**Lecturer.** The smallest model of a strained island is a long, shallow ridge with two edges. Let GaN ridges of base width $L$ lie on the $c$-plane of AlN. All have the same width and the same shape, with cross-section $sL^2$. The total GaN volume is fixed, and the ridges are too far apart to interact. Which $L$ has the lowest energy?

**Student.** Misfit strain drives the islands, so misfit strain should set their size.

**Lecturer.** At fixed shape the misfit energy is proportional to the volume. It is the same for every $L$ and drops out. Two terms per unit ridge length remain:

- A surface term $\gamma L$. The Ga-modified surface enters through $\gamma$, the net surface energy change per base area. The elastic cross term between misfit and edges also scales as $L$ and is counted in $\gamma$.
- An edge term. The surface stress jumps at each edge, so the two edges load the AlN with opposite tangential line forces $\pm f$.

**Student.** Why should two forces produce a logarithm?

**Lecturer.** Treat the AlN as a half-space in plane strain. Its modes $e^{ikx-|k|pz}$ with zero normal traction respond to a tangential load with the surface displacement $\pi\kappa/|k|$ per unit load, where

$$\kappa=\frac{C_{33}}{\pi\Delta}\sqrt{2\sqrt{\frac{C_{11}}{C_{33}}}+\frac{\Delta/C_{44}-2C_{13}}{C_{33}}},\qquad \Delta=C_{11}C_{33}-C_{13}^2 .$$

In real space, a line force $F$ therefore gives $u=-\kappa F\ln|x|$ plus a constant, which cancels for opposite forces. Let each force have an effective core radius $a\ll L$. The relaxation energy, minus half of force times displacement, is $-\kappa f^2\ln(L/a)$. Adding a line energy $\eta$ for each edge gives

$$E=\gamma L-B\ln\frac Lb,\qquad B=\kappa f^2,\qquad b=a\,e^{2\eta/B}.$$

The compiled AlN constants (Oses 2018) are $C_{11}=$ 410.5 GPa, $C_{33}=$ 388.5 GPa, $C_{13}=$ 98.9 GPa and $C_{44}=$ 124.6 GPa. With an assumed $f=$ 2 N/m, $B$ is 44.4 meV/nm. I also assume $b=$ 5 nm.

**Student.** $E$ has a minimum in $L$ for every positive $\gamma$. Then a finite size should exist for every positive $\gamma$.

**Lecturer.** That minimum is for a single ridge whose volume may change. At fixed total volume, we must minimise $E/(sL^2)$. Set

$$x=\frac{L}{L_0},\quad L_0=b\sqrt e,\quad E_0=\frac{B}{2sL_0^2},\quad A=\frac{e\gamma b}{B}.$$

Then $E/(sL^2)=E_0f(x)$, with

$$f(x)=-\frac{1+2\ln x}{x^2}+\frac{2Ae^{-1/2}}{x},\qquad f'(x)=\frac{4\ln x-2Ae^{-1/2}x}{x^3}.$$

A stationary size obeys

$$\frac{\ln x}{x}=k,\qquad k=\tfrac12Ae^{-1/2}.$$

The left side rises to $1/e$ at $x=e$ and then falls towards zero. For $0<A<2e^{-1/2}$ there are two roots. The smaller is the minimum and the larger is a barrier:

$$x_{\min}=-\frac{W_0(-k)}{k},\qquad x_{\rm bar}=-\frac{W_{-1}(-k)}{k},$$

where $W_0$ and $W_{-1}$ are the real branches of the Lambert function.

**Student.** So the existence condition is $A<2e^{-1/2}$, which is 1.213. Why would anyone quote $A<1$?

**Lecturer.** Because existence of a minimum is weaker than being the ground state. The competitor is unlimited width, where $f\to0$. At a stationary point,

$$f=\frac{2\ln x-1}{x^2}.$$

This is negative for $x<\sqrt e$, and $x_{\min}=\sqrt e$ occurs at $A=1$. Since $x_{\min}$ grows with $A$, the finite size wins for $A<1$, ties at $A=1$, and is metastable for $1<A<2e^{-1/2}$. From $A=2e^{-1/2}$ on, there is no minimum: $f$ falls towards zero as $x$ grows, and the ridges ripen without limit.

**Student.** And if $\gamma$ is negative?

**Lecturer.** Then there is one root, with $x<1$ and $f<0$, so the finite size is the ground state. At $\gamma=0$ the root is $x=1$, with $f=-1$.

**Student.** Show me all three regimes in numbers.

**Lecturer.** Take three assumed values of $\gamma$, standing for three surface preparations of the model:

| $\gamma$ (meV/nm²) | $A$ | $L$ at minimum (nm) | $f$ at minimum | Finite size |
|---|---|---|---|---|
| 2 | 0.612 | 10.4 | −0.332 | ground state |
| 3.6 | 1.10 | 15.4 | 0.0706 | metastable |
| 5 | 1.53 | none | none | ripening |

The limits on $\gamma$ are $B/(eb)$, or 3.27 meV/nm², for the ground state and $2e^{-3/2}B/b$, or 3.96 meV/nm², for metastability. In the second row the barrier lies at $L=$ 37.2 nm. An array wider than that lowers its energy by coarsening.

Does the energy favour a finite width or unlimited coarsening? The plot shows $f$ against $L$ for the three values of $\gamma$, with $B$ fixed at 44.4 meV/nm and $b$ at 5 nm. The lowest curve has its minimum below zero, the level of unlimited width; the middle curve has a shallow minimum above zero, followed by a low barrier; the top curve only falls.

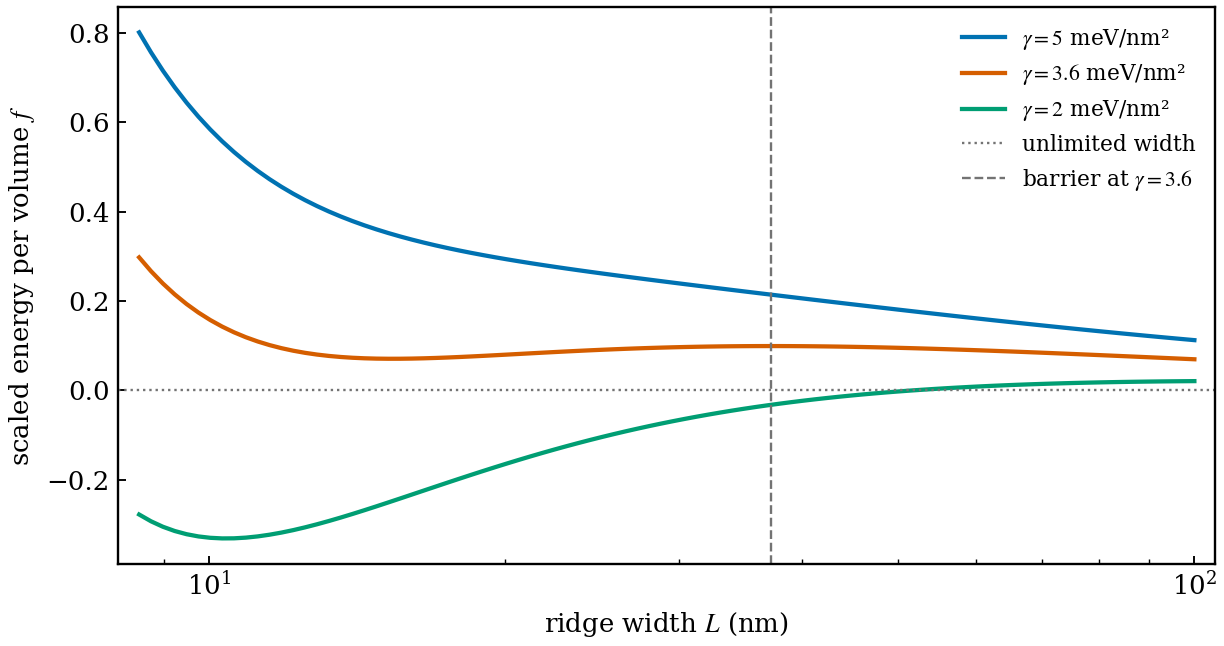

**Student.** You solved ridges. Does the result hold for dots?

**Lecturer.** Compare the scaling. For dots of fixed shape, the surface term goes as $L^2$ and the volume as $L^3$. The response to a point force falls as $1/r$. Integrated twice along the edges and cut off at $a$, it gives an energy $-L(c_1\ln(L/a)+c_2)$ with $c_1>0$. The edge line energy goes as $L$ and joins $c_2$. Divide by the volume: again there is a $1/L$ term and a $-\ln(L/b)/L^2$ term, with new values of $\gamma$, $B$ and $b$. The scaled function $f(x)$ is the same, so dilute dots of fixed shape obey the same two limits, $A=1$ and $A=2e^{-1/2}$. The ridge numbers in nanometres do not carry over, because they depend on $B$ and $b$.